## Delay error of a second-order Bessel LC filter

### Problem

A pulse-shaping filter is driven by a source of emf $E$ and internal resistance $R$. The source feeds a series inductor $L$. The capacitor $C$ and the load resistor $R$ are connected in parallel from the far end of the inductor to ground, and the output $V$ is the voltage across them. The inductor and the capacitor are lossless, and all elements are linear.

Data:

- source and load resistance $R$ = 50 Ω
- group delay at zero frequency $T_0$ = 1 ns
- test frequencies $f_1$ = 100 MHz and $f_2$ = 200 MHz
- permitted loss of delay $\Delta$ = 50 ps
- height of the emf step $E_0$ = 1 V
- relative capacitor error for part (f), $\delta$ = 0.05

The time factor is $e^{+j\omega t}$, and the group delay is $\tau_g=-d\varphi/d\omega$, where $\varphi$ is the phase of $V/E$.

(a) Find $L$ and $C$ for a Bessel response, taking the solution with the smaller inductance.

(b) Derive the exact group delay of a Bessel filter of order $n$, and show that it is maximally flat among all-pole filters of that order.

(c) Evaluate the delay at $f_1$ and $f_2$, and compare the exact error with its leading term.

(d) Find the frequency up to which the delay stays within $\Delta$ of $T_0$.

(e) Compare the delay and the step overshoot with those of a Butterworth filter that has the same $R$ and $T_0$.

(f) The capacitor comes out larger than designed by the factor $1+\delta$. Find the change in the delay.

### Solution

**(a) Element values.** Let $p=j\omega$. The inductor carries the current $V(1/R+pC)$, so that

$$E=V+(R+pL)\left(\frac1R+pC\right)V .$$

Hence

$$\frac{V}{E}=\frac{1}{2+p\,(L/R+RC)+p^2LC}.$$

The dc value is 1/2. The normalised transfer function $H=2\left(V/E\right)$ has the same phase and equals 1 at dc.

Introduce the dimensionless variables

$$s=pT_0,\qquad w=\omega T_0,\qquad x=\frac{L}{RT_0},\qquad y=\frac{RC}{T_0}.$$

Then

$$H=\frac{1}{1+\tfrac12(x+y)\,s+\tfrac12xy\,s^2}.$$

The reverse Bessel polynomial of order $n$ is

$$B_n(s)=\sum_{k=0}^{n}b_ks^k,\qquad b_k=\frac{(2n-k)!}{2^{\,n-k}\,k!\,(n-k)!},$$

and the Bessel filter has $H=B_n(0)/B_n(s)$. For $n=2$ this gives $B_2=s^2+3s+3$ and

$$H=\frac{3}{s^2+3s+3}=\frac{1}{1+s+\tfrac13s^2}.$$

Equating coefficients gives $x+y=2$ and $xy=2/3$. Therefore $x$ and $y$ are the two roots of $z^2-2z+2/3=0$, namely $1\pm1/\sqrt3$. The smaller inductance belongs to the smaller $x$:

$$L=RT_0\left(1-\frac1{\sqrt3}\right),\qquad C=\frac{T_0}{R}\left(1+\frac1{\sqrt3}\right).$$

The unit of $RT_0$ is Ω s = H, and that of $T_0/R$ is s/Ω = F. The values are $L$ = 21.1 nH and $C$ = 31.5 pF.

**(b) Exact delay for order $n$.** The phase of $H$ is $-\arg B_n(jw)$. Since $d/d\omega=T_0\,d/dw$,

$$\frac{\tau_g}{T_0}=\frac{d}{dw}\,\mathrm{Im}\ln B_n(jw)=\mathrm{Re}\,\frac{B_n'(jw)}{B_n(jw)}
=\frac{\mathrm{Re}\,[B_n'(jw)\,B_n(-jw)]}{|B_n(jw)|^2}.$$

The prime denotes the derivative with respect to the argument. The last form uses $\overline{B_n(jw)}=B_n(-jw)$, which holds because the coefficients are real.

*A differential equation for $B_n$.* The ratio of successive coefficients is

$$\frac{b_{k+1}}{b_k}=\frac{2(n-k)}{(k+1)(2n-k)}.$$

This is the same as $(k+1)(k-2n)\,b_{k+1}+2(n-k)\,b_k=0$. The left side is the coefficient of $s^k$ in $sB_n''-2(s+n)B_n'+2nB_n$, and therefore

$$sB_n''-2(s+n)B_n'+2nB_n=0 .$$

Substitute $B_n=e^{s}y_1$, so that $B_n'=e^s(y_1+y_1')$ and $B_n''=e^s(y_1+2y_1'+y_1'')$. The result is

$$s\,y_1''-2n\,y_1'-s\,y_1=0 .$$

Replacing $s$ by $-s$ leaves this equation unchanged. Two of its solutions are thus

$$y_1=e^{-s}B_n(s),\qquad y_2=e^{s}B_n(-s).$$

*The Wronskian.* Let $W=y_1'y_2-y_1y_2'$. The differential equation gives

$$W'=y_1''y_2-y_1y_2''=\frac{2n}{s}\,W,$$

so $W=K s^{2n}$ with a constant $K$. Written out, the exponentials cancel:

$$W=B_n'(s)B_n(-s)+B_n'(-s)B_n(s)-2B_n(s)B_n(-s)=K s^{2n}.$$

The coefficient $b_n$ is 1. The first two products have degree at most $2n-1$, while the third contributes $-2(-1)^ns^{2n}$. Comparing the coefficients of $s^{2n}$ gives $K=-2(-1)^n$.

Now set $s=jw$, for which $s^{2n}=(-1)^nw^{2n}$. The first two products are complex conjugates of each other, and half the identity reads

$$\mathrm{Re}\,[B_n'(jw)B_n(-jw)]=|B_n(jw)|^2-w^{2n}.$$

This relation also excludes a zero of $B_n$ on the imaginary axis. At such a zero it would require $w=0$, but $B_n(0)=b_0>0$. Division by $|B_n(jw)|^2$ is therefore allowed at every real $w$, and

$$\boxed{\;\tau_g=T_0\left[1-\frac{w^{2n}}{|B_n(jw)|^2}\right],\qquad w=\omega T_0\;}$$

Near $w=0$ the leading term of the error is

$$\tau_g-T_0\simeq-T_0\,\frac{w^{2n}}{B_n(0)^2},\qquad B_n(0)=\frac{(2n)!}{2^n\,n!}.$$

The sign is negative: the delay falls below its dc value.

*Maximal flatness.* Take any all-pole filter $H=B(0)/B(s)$, where $B$ is a real polynomial of degree $n$ with leading coefficient 1 and $B(0)\neq0$. The expression for the delay in terms of $B'$ and $B$ gives

$$1-\frac{\tau_g}{T_0}=\frac{|B(jw)|^2-\mathrm{Re}\,[B'(jw)B(-jw)]}{|B(jw)|^2}.$$

The numerator is a polynomial in $w$ whose highest term is $w^{2n}$, with coefficient 1, because the product with $B'$ has lower degree. It cannot vanish at $w=0$ to an order higher than $2n$. The Bessel polynomial reaches this order, since its numerator is $w^{2n}$ alone. This proves that its delay is maximally flat at zero frequency.

**(c) Delay at the test frequencies.** For $n=2$,

$$|B_2(jw)|^2=(3-w^2)^2+9w^2=9+3w^2+w^4,$$

$$\tau_g=T_0\left[1-\frac{w^4}{9+3w^2+w^4}\right].$$

At $f_1$ the normalised frequency is $w=2\pi f_1T_0$ = 0.628, and at $f_2$ it is 1.26. The table lists the delay, the exact deficit $T_0-\tau_g$, the leading term $T_0w^4/9$, and the attenuation relative to dc, $10\log_{10}(|B_2|^2/9)$.

| Frequency (MHz) | $\tau_g$ (ps) | exact deficit (ps) | leading term (ps) | attenuation (dB) |
|---|---|---|---|---|
| 100 | 985 | 15.1 | 17.3 | 0.603 |
| 200 | 846 | 154 | 277 | 2.56 |

The leading term exceeds the exact deficit by the factor

$$\frac{|B_2(jw)|^2}{B_2(0)^2}=1+\frac{w^2}{3}+\frac{w^4}{9}.$$

This factor is the inverse of $|H|^2$. The exact deficit is therefore the leading term multiplied by the power response $|H|^2$. At $f_1$ the factor is 1.15, and at $f_2$ it is 1.80.

**(d) Band of nearly constant delay.** Let $\varepsilon=\Delta/T_0$ = 0.0500. For $w>0$ the relative deficit can be written as

$$\frac{w^4}{9+3w^2+w^4}=\frac{1}{1+3/w^2+9/w^4},$$

which increases with $w$. The condition is thus met from dc up to a single edge, where

$$(1-\varepsilon)w^4-3\varepsilon w^2-9\varepsilon=0 .$$

The positive root for $w^2$ gives

$$w_\Delta^2=\frac{3\left[\varepsilon+\sqrt{\varepsilon(4-3\varepsilon)}\right]}{2(1-\varepsilon)},\qquad f_\Delta=\frac{w_\Delta}{2\pi T_0}.$$

The numbers are $w_\Delta$ = 0.878 and $f_\Delta$ = 140 MHz. The leading term alone would give $w=(9\varepsilon)^{1/4}$, that is, 130 MHz. This estimate lies below the true edge because the leading term overstates the deficit.

**(e) Comparison with a Butterworth filter.** A second-order all-pole filter with denominator $s^2+as+b$ has the dc delay $T_0a/b$. Setting this equal to $T_0$ gives $b=a$, so the remaining family is

$$H=\frac{a}{s^2+as+a}.$$

With $B=s^2+as+a$, the general expression from part (b) yields

$$1-\frac{\tau_g}{T_0}=\frac{a(a-3)\,w^2+w^4}{a^2+a(a-2)\,w^2+w^4}.$$

The term in $w^2$ in the numerator vanishes for $a=3$, the Bessel filter. The term in $w^2$ in the denominator vanishes for $a=2$. Then $|H|^2=4/(4+w^4)$, which is the Butterworth response. Its delay is

$$\tau_g=T_0\left[1+\frac{2w^2-w^4}{4+w^4}\right].$$

In the circuit, $a=2$ requires $x+y=2$ and $xy=1$, hence $x=y=1$. The elements are $L=RT_0$ = 50 nH and $C=T_0/R$ = 20 pF.

At $f_1$ the Butterworth delay exceeds $T_0$ by 152 ps, whereas the Bessel delay falls short by 15.1 ps. At $f_2$ the Butterworth excess is 102 ps and the Bessel deficit is 154 ps, so the order of the magnitudes is reversed. Maximal flatness orders the errors near $w=0$; it does not order them at every frequency.

Group delay $\tau_g$ is plotted against frequency for the two filters, with $T_0$ = 1 ns held fixed. The Bessel curve leaves $T_0$ slowly and only falls, whereas the Butterworth curve first rises to a maximum and then drops through $T_0$ at 225 MHz.

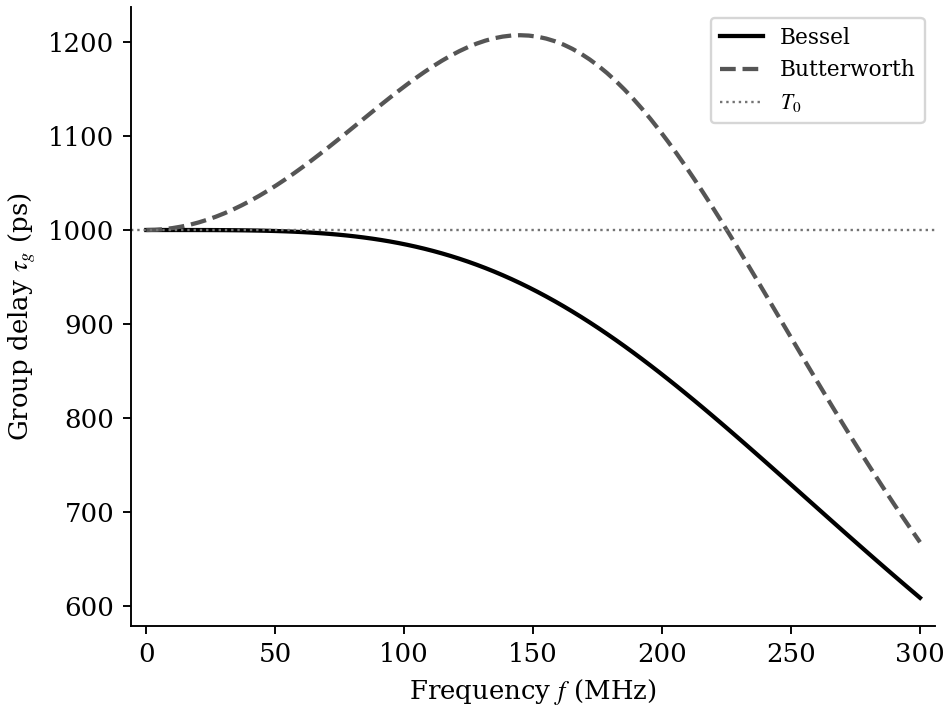

For the step response, let $\theta=t/T_0$ and let $g$ be the load voltage divided by its final value $E_0/2$. It obeys $g''+ag'+ag=a$ with $g(0)=g'(0)=0$. For $0<a<4$ the solution is

$$g=1-e^{-a\theta/2}\left[\cos\beta\theta+\frac{a}{2\beta}\sin\beta\theta\right],\qquad \beta=\sqrt{a-\frac{a^2}{4}},$$

and its derivative is

$$g'=\frac{a}{\beta}\,e^{-a\theta/2}\sin\beta\theta .$$

The extrema after the start lie at $\theta=m\pi/\beta$ with $m=1,2,\dots$, where $g=1-(-1)^me^{-ma\pi/(2\beta)}$. The largest value occurs at $m=1$, and the relative overshoot is

$$g_{\max}-1=\exp\left(-\frac{a\pi}{2\beta}\right)=\exp\left(-\pi\sqrt{\frac{a}{4-a}}\right).$$

| Filter | peak time (ns) | overshoot (%) | overshoot at the load (mV) |
|---|---|---|---|
| Bessel | 3.63 | 0.433 | 2.17 |
| Butterworth | 3.14 | 4.32 | 21.6 |

The last column is the relative overshoot multiplied by the final load voltage $E_0/2$.

**(f) Capacitor error.** Write the denominator of the altered filter as $1+\alpha s+\kappa s^2$. With $y$ replaced by $y(1+\delta)$ in the Bessel design,

$$\alpha=1+\frac{y\delta}{2},\qquad \kappa=\frac{1+\delta}{3},\qquad y=1+\frac{1}{\sqrt3}.$$

Differentiating the phase of the denominator gives

$$\tau_g=T_0\,\frac{\alpha(1+\kappa w^2)}{(1-\kappa w^2)^2+\alpha^2w^2}
=T_0\left[\alpha+(3\alpha\kappa-\alpha^3)w^2+O(w^4)\right].$$

The dc delay rises by $T_0y\delta/2=RC\delta/2$ = 39.4 ps, where $C$ is the design value. This is more than the deficit of the correctly built filter at $f_1$.

The coefficient of $w^2$ was zero in the design, where $\alpha=1$ and $\kappa=1/3$. It is now $3\alpha\kappa-\alpha^3$ = −0.0316, so the capacitor error lowers the order of the first frequency-dependent term from $w^4$ to $w^2$. At $f_1$ the altered filter has a delay of 1012 ps. Its delay falls by 27.6 ps between dc and $f_1$, compared with 15.1 ps for the correct capacitor.

### Results

- Bessel elements: $L$ = 21.1 nH, $C$ = 31.5 pF.
- Exact delay for $n=2$: $\tau_g=T_0\,[1-w^4/(9+3w^2+w^4)]$ with $w=\omega T_0$.
- Delay within 50 ps of its dc value up to 140 MHz.
- Step overshoot: 0.433 % of the final load voltage.